# Film removal per interference fringe

## Statement

A transparent planar film of refractive index $n$ lies on a substrate and is viewed through a transparent ambient of index $n_0$. The light has vacuum wavelength $\lambda$ and meets the film at angle $\theta$, measured in the ambient from the surface normal. From one reflectance minimum to the next, the film loses the thickness

$$d=\frac{\lambda}{2\sqrt{n^2-n_0^2\sin^2\theta}} .$$

If this takes a time $T$, the mean removal rate over the cycle is $v=d/T$.

Two beams of the same wavelength at angles $\theta_1<\theta_2$, watching a film that thins at one constant rate, determine both $v$ and $n$. With $s_i=n_0\sin\theta_i$ and fringe periods $T_1<T_2$,

$$v=\frac{\lambda}{2T_1T_2}\sqrt{\frac{T_2^2-T_1^2}{s_2^2-s_1^2}},\qquad
n^2=\frac{s_2^2T_2^2-s_1^2T_1^2}{T_2^2-T_1^2}.$$

**Premises.** The light is a coherent plane wave, polarised with its electric field perpendicular to the plane of incidence. All media are nonmagnetic, $n\neq n_0$ and $n>n_0\sin\theta$. The film–substrate reflection coefficient has a modulus between 0 and 1, both excluded.

## Problem

An oxide film is polished under water and monitored with a 532 nm laser. One beam has an angle of incidence of 20° in the water, the other 60°. The water index is assumed to be 1.33. The times of consecutive reflectance minima below were made for this exercise and are rounded to a tenth of a second.

| Minimum $k$ | Beam 1, time (s) | Beam 2, time (s) |
|---|---|---|
| 0 | 48.3 | 20.4 |
| 1 | 107.6 | 113.6 |
| 2 | 168.0 | 205.6 |
| 3 | 228.3 | 298.7 |
| 4 | 287.4 | – |
| 5 | 347.8 | – |

Each time carries an independent error with zero mean and standard deviation $\sigma=$ 0.4 s, rounding included. The wavelength and angles are taken as exact. Find the removal rate, the film index and the loss per fringe of beam 1, with their standard uncertainties.

## Answer

| Quantity | Value | Standard uncertainty |
|---|---|---|
| Period $T_1$ (s) | 59.92 | 0.10 |
| Period $T_2$ (s) | 92.69 | 0.18 |
| Removal rate $v$ (nm/s) | 3.201 | 0.010 |
| Film index $n$ | 1.4597 | 0.0024 |
| Loss per fringe $d_1$ (nm) | 191.8 | 0.3 |

The uncertainties of $v$, $n$ and $d_1$ are conditional on the assumed water index. These three values belong to the model.

## Proof of the fringe formula

The wavevector component along the surface is the same in every layer, $2\pi n_0\sin\theta/\lambda$. In the film the full wavevector has length $2\pi n/\lambda$, so its normal component is $2\pi q/\lambda$ with

$$q=\sqrt{n^2-n_0^2\sin^2\theta}.$$

A round trip through thickness $h$ therefore adds the phase $2\beta=4\pi qh/\lambda$.

Let $r_{01}$ and $r_{12}$ be the amplitude reflection coefficients of the ambient–film and film–substrate interfaces. From inside the film, the upper interface reflects with $-r_{01}$, and the two transmission coefficients through it multiply to $1-r_{01}^2$. With time dependence $e^{-i\omega t}$, summing all round trips gives

$$r=r_{01}+(1-r_{01}^2)\,r_{12}e^{2i\beta}\sum_{m=0}^{\infty}\left(-r_{01}r_{12}e^{2i\beta}\right)^m
=\frac{r_{01}+r_{12}e^{2i\beta}}{1+r_{01}r_{12}e^{2i\beta}} .$$

Write $r_{12}=\rho e^{i\delta}$ and $\varphi=2\beta+\delta$. The reflectance is

$$|r|^2=\frac{r_{01}^2+\rho^2+2r_{01}\rho\cos\varphi}{1+r_{01}^2\rho^2+2r_{01}\rho\cos\varphi},$$

and its derivative is

$$\frac{d|r|^2}{d\cos\varphi}=\frac{2r_{01}\rho\,(1-r_{01}^2)(1-\rho^2)}{(1+r_{01}^2\rho^2+2r_{01}\rho\cos\varphi)^2}.$$

For the stated polarisation, $r_{01}=(q_0-q)/(q_0+q)$ with $q_0=n_0\cos\theta$. Both $q_0$ and $q$ are positive, and $q^2-q_0^2=n^2-n_0^2\neq0$. Hence $0<|r_{01}|<1$, and the derivative keeps one nonzero sign. The reflectance is thus strictly monotonic in $\cos\varphi$ and has one minimum in each $2\pi$ of $\varphi$.

Since $r_{12}$ does not depend on $h$, successive minima satisfy $4\pi q\,\Delta h/\lambda=2\pi$. This gives $\Delta h=\lambda/(2q)=d$. Dividing by the elapsed time gives the mean rate.

## Proof of the inversion

Let $q_i^2=n^2-s_i^2$. The fringe formula for each beam reads

$$\frac{1}{T_i^2}=\frac{4v^2}{\lambda^2}\,(n^2-s_i^2).$$

Subtracting the equation for beam 2 from that for beam 1 removes $n$:

$$\frac1{T_1^2}-\frac1{T_2^2}=\frac{4v^2}{\lambda^2}(s_2^2-s_1^2).$$

Its positive root is the stated $v$. Dividing the two equations instead removes $v$:

$$T_1^2(n^2-s_1^2)=T_2^2(n^2-s_2^2),$$

which rearranges to the stated $n^2$.

The periods come from least-squares lines $t_k=t_0+kT$. With $\bar k$ the mean of the $k$ values,

$$T=\frac{\sum_k(k-\bar k)\,t_k}{\sum_k(k-\bar k)^2},\qquad
u(T)=\frac{\sigma}{\sqrt{\sum_k(k-\bar k)^2}} .$$

The sum in the denominator is $35/2$ for six minima and $5$ for four.

The removal rate $v$ that each beam alone would give is plotted against the film index $n$, with the periods fixed at $T_1=$ 59.92 s and $T_2=$ 92.69 s, the wavelength at 532 nm, the angles at 20° and 60°, and the water index at 1.33. Each beam allows a whole curve of pairs $(n,v)$, and the curve of beam 2 is the steeper one. The two cross at $n=$ 1.4597 and $v=$ 3.201 nm/s, the pair that fits both periods.

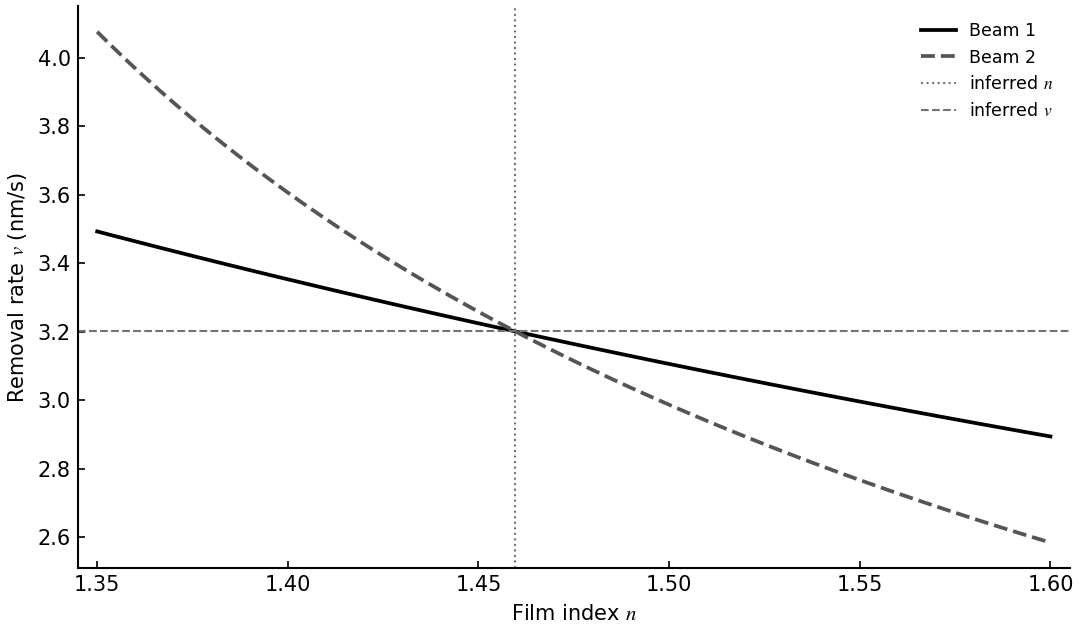

## How the errors carry through

Let $x_i=\delta T_i/T_i$ be the relative period errors and $S=s_2^2-s_1^2=q_1^2-q_2^2$. The inversion gives

$$\frac{q_1^2}{S}=\frac{T_2^2}{T_2^2-T_1^2},\qquad \frac{q_2^2}{S}=\frac{T_1^2}{T_2^2-T_1^2}.$$

Differentiating $\ln v$ and $n^2$ yields, to first order,

$$\frac{\delta v}{v}=\frac{q_2^2x_2-q_1^2x_1}{S},\qquad
\delta n=\frac{q_1^2q_2^2}{nS}\,(x_1-x_2).$$

Since $d_1=vT_1$, its relative error is $\delta v/v+x_1$, or

$$\frac{\delta d_1}{d_1}=\frac{q_2^2}{S}\,(x_2-x_1).$$

The two beams have independent timing errors. With $u_i=u(T_i)/T_i$, the variances therefore add:

$$\frac{u(v)}{v}=\frac{\sqrt{q_1^4u_1^2+q_2^4u_2^2}}{S},\qquad
u(n)=\frac{q_1^2q_2^2}{nS}\sqrt{u_1^2+u_2^2},$$

$$\frac{u(d_1)}{d_1}=\frac{q_2^2}{S}\sqrt{u_1^2+u_2^2}.$$

Because $q_2<q_1$, the loss per fringe has a smaller relative uncertainty than the rate. The errors of $v$ and $n$ share the same period errors, and their correlation coefficient is

$$-\frac{q_1^2u_1^2+q_2^2u_2^2}{\sqrt{u_1^2+u_2^2}\,\sqrt{q_1^4u_1^2+q_2^4u_2^2}},$$

here -0.92. A timing error that raises the inferred index thus tends to lower the inferred rate.

The assumed water index enters through $s_i=n_0\sin\theta_i$. At fixed periods and angles, multiplying $n_0$ by a factor $g$ multiplies the inferred $n$ by $g$ and divides the inferred $v$ and $d_1$ by $g$. A small relative error in $n_0$ therefore passes to $n$ at equal size and sign, and to $v$ and $d_1$ at equal size and opposite sign.